Photolysis curve of a stirred, absorbing photoacid generator solution

A single exponential fitted to the absorbance A of an optically thick generator solution gives a quantum yield that is too small. The attempt in section 2 makes this slip and is wrong: for the model diazodisulfone solution treated here it misses the quantum yield by a factor of 3.43. The quantity that decays exponentially is 10^A − 1.

1. Setting and conventions

A solution of a diazodisulfone photoacid generator fills a flat cell of path length ℓ. It is exposed to one line of a mercury lamp, selected by a filter. The absorbance is decadic, is read along the beam at the wavelength of that line, and obeys the Beer–Lambert law

    A = ε c ℓ.    (1)

The molar absorption coefficient ε is in L/(mol cm), the generator concentration c in mol/L, ℓ in cm and the time t in s. The photon flux I₀ is in moles of photons per cm² per second. Each factor 1000 below is the number of cm³ in a litre, and ln is the natural logarithm. The premises are:

P1. The beam is monochromatic, parallel and normal to the window, and it covers the whole cross-section of the solution. The flux I₀ just inside the entrance window is constant. No light is scattered or reflected back into the solution.

P2. The solvent and all photoproducts are transparent at the lamp line.

P3. Stirring keeps c uniform throughout the cell.

P4. Each absorbed photon destroys on average φ generator molecules. This quantum yield φ does not depend on concentration, flux or time. The generator neither reacts in the dark nor forms again.

We use the abbreviation

    k = 1000 ln(10) ε φ I₀,    (2)

which has the unit s⁻¹.

The model generator has an assumed ε = 500 L/(mol cm) and an assumed φ = 0.3. All numerical results belong to this model and are no data for a particular compound. The conditions are ℓ = 1 cm, c₀ = 0.004 mol/L and I₀ = 10⁻⁸ mol/(cm² s), so the starting absorbance is A₀ = 2.

The following readings are noise-free values of the model, computed from equation (7) of section 5. The aim is to recover φ from them, with ε and I₀ known.

    t/s      A        ln A      ln(10^A − 1)
    0        2.000    0.693     4.595
    120      1.822    0.600     4.181
    240      1.646    0.498     3.766
    360      1.471    0.386     3.352
    480      1.298    0.261     2.937
    600      1.129    0.121     2.523
    720      0.965    -0.035    2.108

2. The WRONG attempt

The lines of this attempt carry the label W and are not to be reused.

A thin slice of solution of thickness dz absorbs the fraction ln(10) ε c dz of the light that reaches it. Taking the flux to be I₀, the attempt writes the moles of photons absorbed per litre per second as

    q = 1000 ln(10) ε c I₀.    (W1)

Each absorbed photon destroys φ molecules, so

    dc/dt = −φ q = −k c.    (W2)

Since A is proportional to c, integration gives

    ln A = ln A₀ − k t.    (W3)

An unweighted least-squares line through the seven values of ln A, with slope and intercept both free, has the slope −k_fit, where k_fit = 0.00101 s⁻¹. Its coefficient of determination is R² = 0.992. The attempt accepts this as confirmation of first-order decay, identifies k_fit with k, and solves (2) for the quantum yield:

    φ_fit = k_fit / [1000 ln(10) ε I₀] = 0.0874.    (W4, wrong)

The readings were generated with φ = 0.3.

3. The symptom

The decisive symptom is that the answer fails a photon count, and the count needs no kinetic model. By (1), the generator lost behind each cm² of window is (A₀ − A)/(1000 ε) moles. The photons that have entered through that cm² amount to I₀ t moles. The solution cannot absorb more photons than enter it, so P4 requires

    φ ≥ (A₀ − A) / (1000 ε I₀ t).    (3)

After 720 s the loss is 2.07 × 10⁻⁶ mol/cm², and the lamp has delivered 7.20 × 10⁻⁶ mol/cm² of photons. Hence φ ≥ 0.287. With the quantum yield (W4), the light could have destroyed at most 6.29 × 10⁻⁷ mol/cm², even if every photon had been absorbed. The readings show 3.29 times as much loss, so the fitted value contradicts the data from which it came.

The residuals give a second warning. In order of time, ln A minus the fitted line is

    -0.030, -0.002, 0.017, 0.025, 0.021, 0.002, -0.034.

They form an arch, negative at both ends and positive in the middle. The decay rate −Δ(ln A)/Δt, which (W3) requires to be constant, rises from 7.76 × 10⁻⁴ s⁻¹ in the first interval to 0.00131 s⁻¹ in the last. The drop in A itself is closer to constant: 0.178 in the first interval and 0.164 in the last. The high R² therefore did not establish an exponential.

A dilution gives a third warning. According to (W3), the half-life is the same at every starting concentration. In the model, the first half-life is 694 s at A₀ = 2 and 236 s at A₀ = 0.2, as equation (8) below shows.

4. The faulty line

The fault is in (W1), which gives every slice the flux of the entrance window. The generator in the front of the cell shades the generator behind it. At depth z the Beer–Lambert law gives

    I(z) = I₀ 10^(−ε c z).    (4)

At the start of the run, the flux at the rear window is 1.0 % of I₀.

To see what (W1) implies, multiply it by ℓ/1000, the volume in litres behind one cm² of window. The photons absorbed per cm² per second come out as ln(10) A I₀. This exceeds the incoming flux whenever A > 1/ln(10) = 0.434, a condition that all seven readings meet. At t = 0, line (W1) has the cell absorb 4.61 times as many photons as enter it. The attempt divides the true loss of generator by too many photons, and so obtains too small a yield.

Stirring does not repair the line. It makes the concentration uniform, but the flux still falls with depth according to (4). Lines (W2) to (W4) follow from (W1) and inherit its error.

5. The mended derivation

Replace I₀ in (W1) by the local flux (4) and average over the depth of the cell. By P3, c is the same at every depth, so the mean absorption rate per litre is

    ⟨q⟩ = (1/ℓ) ∫ 1000 ln(10) ε c I₀ 10^(−ε c z) dz    (z from 0 to ℓ)
        = (1000 I₀/ℓ) (1 − 10^(−A)).    (5)

The absorbed fraction is now 1 − 10^(−A), which stays below 1. By P4, dc/dt = −φ⟨q⟩. By P2, the generator accounts for the whole absorbance throughout the run, so multiplication by εℓ gives

    dA/dt = −1000 ε φ I₀ (1 − 10^(−A))
          = −[k/ln(10)] (1 − 10^(−A)).    (6)

Introduce u = 10^A − 1. The chain rule and (6) give

    du/dt = ln(10) 10^A dA/dt = −k (10^A − 1) = −k u.

By P1, k is constant, so u decays exponentially. The photolysis curve is

    10^A(t) − 1 = (10^A₀ − 1) exp(−k t),    (7)

with k = 1000 ln(10) ε φ I₀. Solved for the absorbance, it reads

    A(t) = log₁₀[1 + (10^A₀ − 1) exp(−k t)].

This holds at any starting absorbance under the premises P1 to P4.

To analyse a run, plot ln(10^A − 1) against t: by (7) the points lie on a line of slope −k. A least-squares line through the last column of the table gives k = 0.00345 s⁻¹, and (2) returns φ = 0.300. This is the value put into the model, and it satisfies the bound (3).

High absorbance. While 10^(−A) ≪ 1, equation (6) reduces to a constant rate of loss:

    A ≈ A₀ − k t/ln(10),    dc/dt ≈ −1000 φ I₀/ℓ.

The loss is of zero order. Its rate in mol/(L s) contains neither c nor ε, because the supply of photons sets it. By (6), the true rate lies below this limit by the fraction 10^(−A). In the model the limit is 3.00 × 10⁻⁶ mol/(L s), and the true rate is 99.0 % of it at the first reading and 89.2 % at the last.

Low absorbance. When ln(10) A ≪ 1, the expansion 1 − 10^(−A) ≈ ln(10) A turns (6) into dA/dt ≈ −kA. The loss is of first order, and (W2) is recovered as the optically thin limit. A solution that starts thick reaches this regime late in the run, where (7) becomes

    A ≈ [(10^A₀ − 1)/ln(10)] exp(−k t).

The tail has the rate constant k, but its amplitude extrapolated to t = 0 is 43.0 in the model, in place of A₀ = 2.

Half-life. By (7), the time to go from an absorbance A to A/2 is (1/k) ln[(10^A − 1)/(10^(A/2) − 1)]. The numerator factors as (10^(A/2) − 1)(10^(A/2) + 1), which leaves

    t½ = (1/k) ln(1 + 10^(A/2)).    (8)

The first three successive half-lives of the model run are 694 s, 413 s and 296 s. As A tends to zero they approach ln(2)/k = 201 s.

Acid. Suppose that each destroyed generator molecule gives a fixed number η of acid molecules, that none are present at the start and that none are consumed. The acid concentration is then η [A₀ − A(t)]/(εℓ). It grows linearly in time in the zero-order regime and approaches η c₀ exponentially in the tail.

6. The size of the error

Dividing (6) by A gives the local slope of the plot used in the wrong attempt:

    −d(ln A)/dt = k g(A),    g(A) = (1 − 10^(−A)) / [ln(10) A].    (9)

The function g equals the integral of 10^(−A x) over the fractional depth x = z/ℓ from 0 to 1. It is thus the mean flux in the cell divided by I₀. The integrand decreases as A increases, so g falls steadily from its limit of 1 at A = 0. During a run A falls and g rises. The plot of ln A against t is therefore concave, which explains the arch in the residuals.

The photolysis curve (7) is compared here with the single exponential fitted in section 2, on a logarithmic absorbance axis, for the model run with A₀ = 2 and k = 0.00345 s⁻¹. Over the seven readings, which end at 720 s, the two nearly coincide. Beyond them the fitted line keeps its decay rate of 0.00101 s⁻¹, while the true curve steepens toward the rate k as g approaches 1 and falls far below the line.

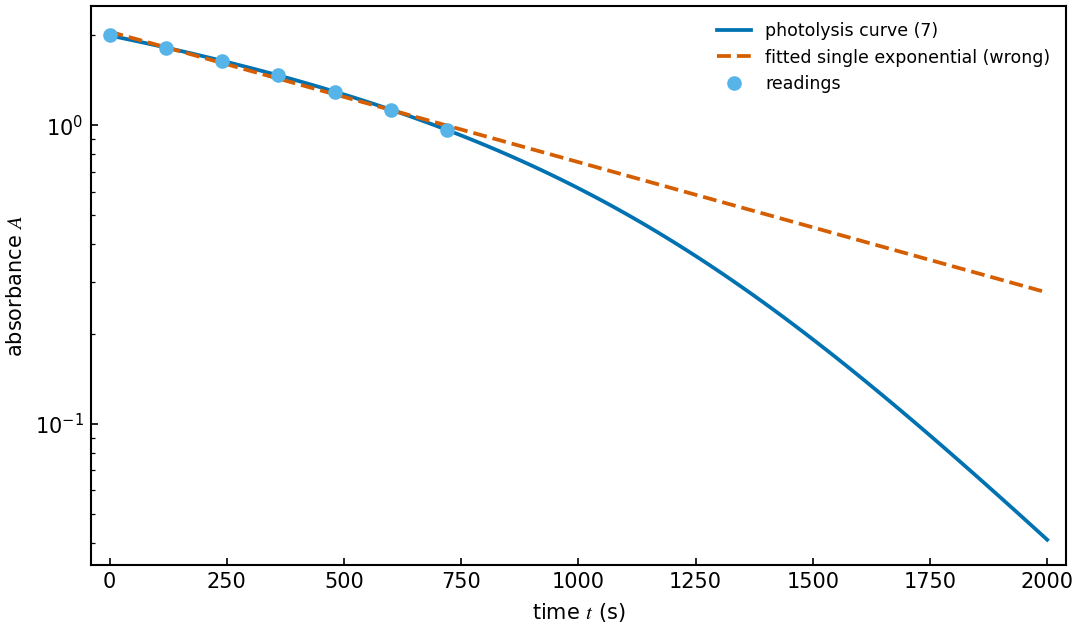

Equation (9) also bounds the fitted slope. With y = ln A, the least-squares slope can be written as Σ(tⱼ − tᵢ)(yⱼ − yᵢ) / Σ(tⱼ − tᵢ)², where both sums run over all pairs of readings. This is a mean of the chord slopes with the positive weights (tⱼ − tᵢ)². By the mean value theorem, each chord slope equals −k g(A) at some absorbance between A₀ and the last reading A_end. Since φ_fit/φ = k_fit/k,

    g(A₀) < φ_fit/φ < g(A_end) < 1.    (10)

For noise-free readings the single exponential therefore underestimates φ, whatever the sampling times. In the model run the bounds are 0.215 and 0.401, and the ratio itself is 0.291. The wrong yield, 0.0874 in place of 0.3, is low by 71 %, or a factor of 3.43.

The error carries over to exposure times. For 99 % conversion of the same solution, extrapolation of the fitted line calls for 4608 s, whereas (7) gives 2215 s. The predicted exposure is too long by a factor of 2.08. If φ_fit is applied to a sample in the optically thin limit, where the time to a given conversion is proportional to 1/φ, the predicted exposure is too long by the full factor of 3.43.

The dependence on starting absorbance has a closed form if the exponential is drawn through two points, the start and the first half-life. Its rate constant is then ln(2)/t½, and (8) gives the error factor

    φ/φ_fit = ln(1 + 10^(A₀/2)) / ln(2).    (11)

With the model's ε and φ, the same cell and flux, and different starting concentrations, this two-point estimate gives:

    A₀      first t½/s    φ_fit     φ/φ_fit
    0.02    204           0.295     1.02
    0.20    236           0.255     1.18
    1.00    413           0.146     2.06
    2.00    694           0.087     3.46
    3.00    1009          0.060     5.03

Finally, (10) gives a sufficient condition for using a single exponential. The fitted yield is within 5 % of φ for any sampling times if g(A₀) ≥ 0.95, that is, if A₀ ≤ 0.045. For the model solution this means a concentration of at most 9.0 × 10⁻⁵ mol/L, a dilution by a factor of 45. The plot of ln(10^A − 1) against t yields k without that dilution.